**Distinguishing softer bonds from heavier ions.** When chemical substitution lowers the frequency of a crystal's lowest polar vibration, either weaker restoring forces or a larger ionic mass may be responsible. The frequency alone cannot separate them, but the static relative permittivity $\varepsilon^s$ can. In a steady field the ions rest where the electric force balances the interionic forces, and mass does not enter that balance.

The example is a harmonic lattice calculation for a model cubic ABO$_3$ crystal with round parameters, not a particular material. Either the B–O spring is weakened or the B mass is raised, with the ionic charges and cell held fixed.

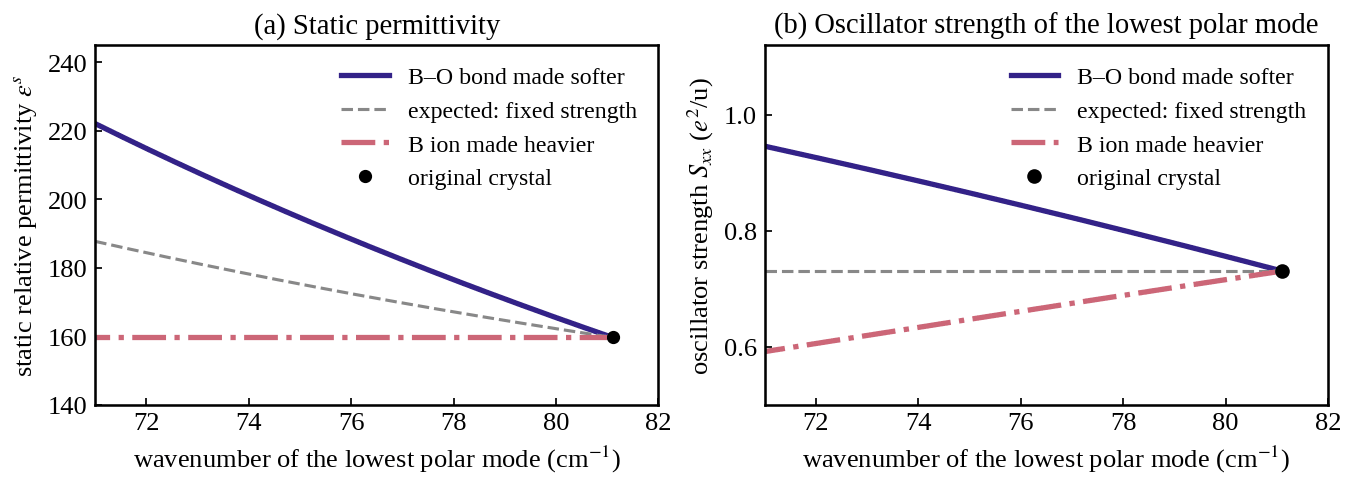

Suppose the mode of a modified sample is found at 75 cm$^{-1}$. In panel (a), the solid curve there stands near 195 and the dash-dotted line near 160, a difference of about 22%. A capacitance measurement far below all lattice frequencies, on samples of known thickness and with negligible electrode layers, could decide between them. Smaller shifts demand more accuracy. If only a 10% rise in $\varepsilon^s$ can be detected reliably, the mode must have moved at least to the wavenumber where the solid curve reaches about 176.

Infrared spectroscopy offers a second test, through the oscillator strength $S_{xx}$, the squared effective charge of the mode divided by mass. In panel (b), the direction in which the strength departs from the dashed line identifies the cause, if only one change has occurred.

Real substitution may alter mass and bonding together. Their opposite effects on $S_{xx}$ can then cancel, leaving a sample on the dashed line of panel (b) although both have changed. The permittivity still responds only to the bonding part, provided the charges and cell volume stay the same. A control calculation should therefore exchange the mass alone, keeping every force constant: whatever change in $\varepsilon^s$ separates this control from the fully substituted crystal is not due to mass.